# Metal-to-oxide crossover in Pd ALD: the oxygen balance

In ozone-based ALD of palladium, the oxidant adds oxygen to the surface and the precursor's ligands take oxygen away. This page derives the growth per cycle and the oxygen content of the film from that balance. With net oxygen uptake $U$ per cycle, oxygen removal $\nu$ per adsorbed precursor and steric limit $G_s$, the result is

$$
G=\min\!\left(G_s,\frac{U}{\nu}\right),\qquad x=\max\!\left(0,\frac{U}{G_s}-\nu\right),
$$

where $G$ is the number of Pd atoms deposited per area and cycle, and $x$ is the O/Pd atomic ratio retained in the film. The crossover lies at $U_c=\nu G_s$.

## Premises and conventions

One cycle is an ozone pulse, a purge, a precursor pulse and a purge. The precursor is a diketonate $\mathrm{PdL_2}$, with L the ligand. All amounts are numbers of atoms or molecules per area of substrate.

1. **Oxygen uptake.** Each ozone pulse adds the same net number $U>0$ of oxygen atoms per area. The count is made after the ligand fragments of the previous cycle have been burnt off. All of this new oxygen can be reached by the next precursor pulse.
2. **Oxygen removal.** Each adsorbing precursor leaves one Pd atom and removes $\nu>0$ oxygen atoms, which depart in volatile oxidation products of the ligands. The number $\nu$ is an average and need not be an integer.
3. **Steric limit.** Ligands on the surface block further adsorption once $G_s$ precursors per area have adsorbed in a pulse. The next ozone pulse clears the ligands and restores the full capacity $G_s$.
4. **Saturation.** Adsorption needs both steric room and reachable oxygen. The precursor pulse lasts until one of the two has run out.
5. **No other channels.** Pd does not leave the film, and oxygen enters and leaves only as stated in premises 1 and 2. Oxygen contained in the ligands leaves with them and is not counted as film oxygen.
6. **Start.** Growth begins on a Pd surface without oxygen, so nucleation on a foreign substrate is outside the derivation.
7. **Composition range.** The retained oxygen does not exceed the composition PdO, so $x\le 1$.

## Step 1: one precursor pulse

Let $A$ be the reachable oxygen per area when the precursor pulse begins. After $G$ precursors have adsorbed, the reachable oxygen is $A-\nu G$ and the steric room is $G_s-G$. Neither can be negative, so

$$
G\le \frac{A}{\nu},\qquad G\le G_s .
$$

By premise 4, adsorption continues until one of these inequalities becomes an equality. The smaller bound is reached first, hence

$$
G=\min\!\left(G_s,\frac{A}{\nu}\right). \tag{1}
$$

## Step 2: many cycles

Let $Q_n$ be the total oxygen retained per area after cycle $n$, and $G_n$ the Pd deposited in that cycle. Premises 1, 2 and 5 give

$$
Q_n=Q_{n-1}+U-\nu G_n,\qquad Q_0=0. \tag{2}
$$

Some of $Q_{n-1}$ may still be reachable in cycle $n$, and the rest is buried. The reachable oxygen $A_n$ therefore obeys

$$
U\le A_n\le U+Q_{n-1}. \tag{3}
$$

**Metal side, $U<\nu G_s$.** In the first cycle $Q_0=0$, so (3) gives $A_1=U$. Equation (1) then gives $G_1=U/\nu$, and (2) gives $Q_1=0$. The second cycle starts with the same conditions as the first, and by induction every cycle has

$$
G=\frac{U}{\nu},\qquad Q_n=0. \tag{4}
$$

The precursor removes all the oxygen that the ozone pulse added. The film is metal, and its growth is limited by oxygen.

**Oxygen-rich side, $U\ge\nu G_s$.** Now (3) gives $A_n\ge U\ge\nu G_s$ in every cycle, however much of the old oxygen is reachable. Equation (1) gives $G_n=G_s$. Each cycle then retains $U-\nu G_s$ oxygen atoms per area, and after $N$ cycles

$$
Q_N=N\,(U-\nu G_s),\qquad \sum_{n=1}^{N}G_n=N G_s .
$$

The ratio of the two is independent of $N$:

$$
x=\frac{Q_N}{N G_s}=\frac{U}{G_s}-\nu. \tag{5}
$$

At $U=\nu G_s$, (4) and (5) agree: $G=G_s$ and $x=0$. Growth per cycle and composition are both continuous at the crossover, while their slopes with respect to $U$ change there.

## Step 3: where PdO is reached

Setting $x=1$ in (5) gives the uptake at which the film has the composition PdO:

$$
U_{\mathrm{PdO}}=(\nu+1)\,G_s. \tag{6}
$$

By premise 7, equation (5) applies for $\nu G_s\le U\le(\nu+1)G_s$. This window has the width $G_s$, because each Pd atom must keep one oxygen atom to get from Pd to PdO.

Inside the window the balance fixes the average composition. Two further statements follow if their premises are added:

- If the film consists of Pd metal and stoichiometric PdO, each retained oxygen atom belongs to one Pd atom in PdO. The fraction of Pd atoms in PdO is then $x$.
- If the retained oxygen has oxidation state $-2$ and the film contains no other charged species, neutrality gives Pd the mean oxidation state $+2x$.

## Uptake is not coverage

The symbol $U$ is the oxygen *added* per cycle. Suppose instead that the ozone pulse refills the reachable oxygen to a fixed total $C>\nu G_s$, and that all leftover oxygen stays reachable. The first pulse adds $C$. The precursor removes $\nu G_s$, and each later ozone pulse adds $\nu G_s$ to restore the total. After $N$ cycles the retained oxygen is

$$
C+(N-1)\nu G_s-N\nu G_s=C-\nu G_s ,
$$

so the ratio O/Pd is $(C-\nu G_s)/(N G_s)$, which tends to zero as $N$ grows. Inserting $C$ for $U$ in (5) would wrongly predict a constant oxygen content.

If all leftover oxygen is buried in each cycle, every ozone pulse must supply the full $C$, and $U=C$ holds. For $C\le\nu G_s$ there is no leftover, and $U=C$ holds as well.

## How long a saturating pulse takes

Premise 4 can be made explicit with a rate law. Assume that the adsorption rate is proportional to the steric room and to the reachable oxygen, with a constant $k$ at fixed precursor pressure and temperature. For a pulse that starts with reachable oxygen $U$,

$$
\frac{dG}{dt}=k\,(G_s-G)(U-\nu G),\qquad G(0)=0.
$$

Define $y=G/G_s$, $r=U/(\nu G_s)$ and $\tau=k\nu G_s t$. Then

$$
\frac{dy}{d\tau}=(1-y)(r-y),\qquad y(0)=0. \tag{7}
$$

For $r\ne1$, partial fractions give

$$
\frac{1}{(1-y)(r-y)}=\frac{1}{r-1}\left[\frac{1}{1-y}-\frac{1}{r-y}\right].
$$

The solution starts below both zeros of the rate and cannot cross them, so $1-y$ and $r-y$ stay positive. Integration from $0$ to $y$ yields

$$
\ln\frac{r-y}{r(1-y)}=(r-1)\tau ,
$$

and solving for $y$ yields

$$
y(\tau)=\frac{r\left[e^{(r-1)\tau}-1\right]}{r\,e^{(r-1)\tau}-1}. \tag{8}
$$

For $r<1$ the exponential vanishes at long times and $y\to r$, which means $G\to U/\nu$. For $r>1$ it diverges and $y\to1$, which means $G\to G_s$. These are the two branches of (1).

For $r=1$, equation (7) becomes $dy/d\tau=(1-y)^2$, with the solution

$$
y=\frac{\tau}{1+\tau},\qquad 1-y=\frac{1}{1+\tau}. \tag{9}
$$

The approach to saturation is exponential away from the crossover and algebraic at the crossover, where steric room and oxygen run out together.

On the oxygen-rich side, (8) gives the shortfall $1-y=(r-1)/(r\,e^{(r-1)\tau}-1)$. Setting it equal to $\varepsilon$, with $0<\varepsilon<1$, and solving for the pulse length gives

$$
\tau_\varepsilon=\frac{1}{r-1}\ln\!\left[\frac{1}{r}\left(1+\frac{r-1}{\varepsilon}\right)\right]. \tag{10}
$$

At $r=1$, (9) gives $\tau_\varepsilon=1/\varepsilon-1$.

## Mass gain per cycle

Compare the film at the same point of two successive cycles. The ligands and the fresh oxygen present at that point are equal in both and cancel. With atomic masses $M_{\mathrm{Pd}}$ and $M_{\mathrm{O}}$, the mass gain per area and cycle is

$$
m=G\,M_{\mathrm{Pd}}+(U-\nu G)\,M_{\mathrm{O}} .
$$

Inserting the two branches gives

$$
m=\begin{cases}
\dfrac{U}{\nu}M_{\mathrm{Pd}}, & U<\nu G_s,\\
G_sM_{\mathrm{Pd}}+(U-\nu G_s)M_{\mathrm{O}}, & U\ge\nu G_s.
\end{cases} \tag{11}
$$

The slope $dm/dU$ changes from $M_{\mathrm{Pd}}/\nu$ to $M_{\mathrm{O}}$ at the crossover. It drops there if $M_{\mathrm{Pd}}>\nu M_{\mathrm{O}}$. Under the premises, a plot of $m$ against $U$ locates $U_c$ by its kink.

## Uneven ozone supply at the boundary

Let the uptake vary over the wafer while the balance holds at each point. Take $U=U_c+u$, with $u$ distributed uniformly between $-w$ and $w$. The half-width satisfies $w<U_c$, which keeps $U$ positive, and $w\le G_s$, which keeps $x\le1$.

Points with $u<0$ retain no oxygen, and points with $u>0$ retain $u$ per cycle. The wafer average is

$$
\frac{1}{2w}\int_0^w u\,du=\frac{w}{4}.
$$

The average growth per cycle is

$$
\bar G=\frac{1}{2w}\left[\int_{-w}^{0}\frac{U_c+u}{\nu}\,du+\int_0^wG_s\,du\right]=G_s-\frac{w}{4\nu}.
$$

The ratio of total oxygen to total Pd on the wafer is therefore

$$
\bar x=\frac{w/4}{G_s-w/(4\nu)}=\frac{\nu w}{4U_c-w}. \tag{12}
$$

This is positive for every $w>0$. A wafer whose *average* uptake equals $U_c$ thus contains oxygen, since a surplus at one point cannot be removed by unused steric room at another.

## Numerical illustration: a model Pd process near the PdO boundary

Consider a model diketonate–ozone process with an assumed steric limit $G_s=$ 1.2 nm$^{-2}$ and an assumed removal number $\nu=$ 2. The numbers below are results of this model. The crossover and the PdO composition lie at

- $U_c=\nu G_s=$ 2.40 nm$^{-2}$,
- $U_{\mathrm{PdO}}=(\nu+1)G_s=$ 3.60 nm$^{-2}$.

Three ozone settings are chosen: one below the crossover, one at it and one above it. Equations (4), (5) and (11), with atomic masses 106.42 amu for Pd and 15.999 amu for O, give:

| Setting | $U$ (nm$^{-2}$) | $G$ (nm$^{-2}$) | O/Pd | $m$ (ng/cm$^2$) |
|---|---|---|---|---|
| Metal side | 2.1 | 1.05 | 0 | 18.6 |
| Crossover | 2.40 | 1.2 | 0 | 21.2 |
| Oxygen-rich side | 2.7 | 1.2 | 0.250 | 22.0 |

**Composition.** On the oxygen-rich side, 200 cycles deposit 240 Pd atoms per nm$^2$ and retain 60.0 oxygen atoms per nm$^2$. Their ratio is $x=$ 0.250. If the film is a mixture of Pd and stoichiometric PdO, this is also the fraction of Pd atoms in PdO.

The relative growth per cycle $G/G_s$ and the O/Pd ratio $x$ are plotted against the net oxygen uptake $U$, with $G_s=$ 1.2 nm$^{-2}$ and $\nu=$ 2 held fixed. Up to $U_c=$ 2.40 nm$^{-2}$ the growth rises linearly while the film retains no oxygen. Beyond it the growth stays at the steric limit and $x$ rises linearly, reaching the PdO composition at the right edge.

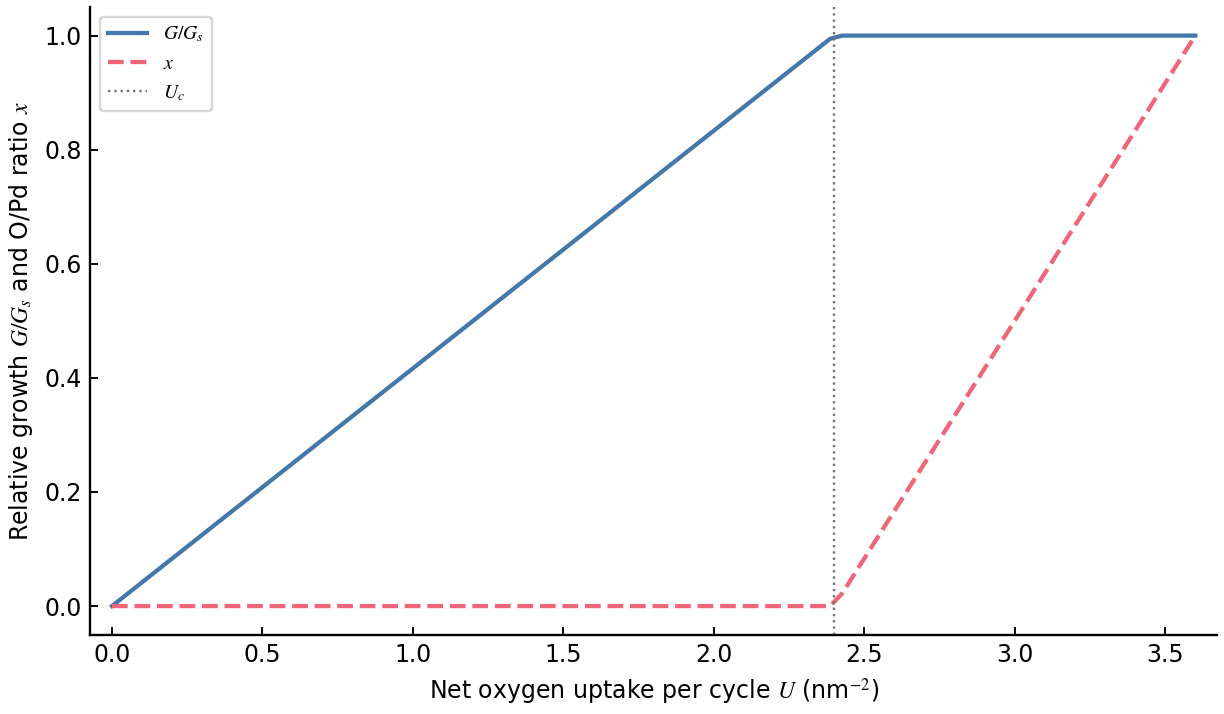

**Return to metal.** To make the film metallic at unchanged $\nu$ and $G_s$, the uptake must fall from 2.7 nm$^{-2}$ to 2.40 nm$^{-2}$ or less, a reduction of at least 11.1 %.

**Pulse length.** For a shortfall $\varepsilon=$ 0.01 relative to $G_s$, the oxygen-rich setting has $r=$ 1.125 and needs $\tau_\varepsilon=$ 19.9 by (10). The crossover setting needs $\tau_\varepsilon=$ 99.0. Since $\tau=k\nu G_st$ has the same factor $k\nu G_s$ in both cases, the precursor pulse at the crossover must be 4.98 times as long.

**Uneven supply.** If the average uptake is set to $U_c$ but varies uniformly by $\pm$0.3 nm$^{-2}$ over the wafer, (12) gives an average O/Pd ratio of 0.0645. To keep every point metallic with this spread, the average uptake must be at most $U_c-w=$ 2.10 nm$^{-2}$.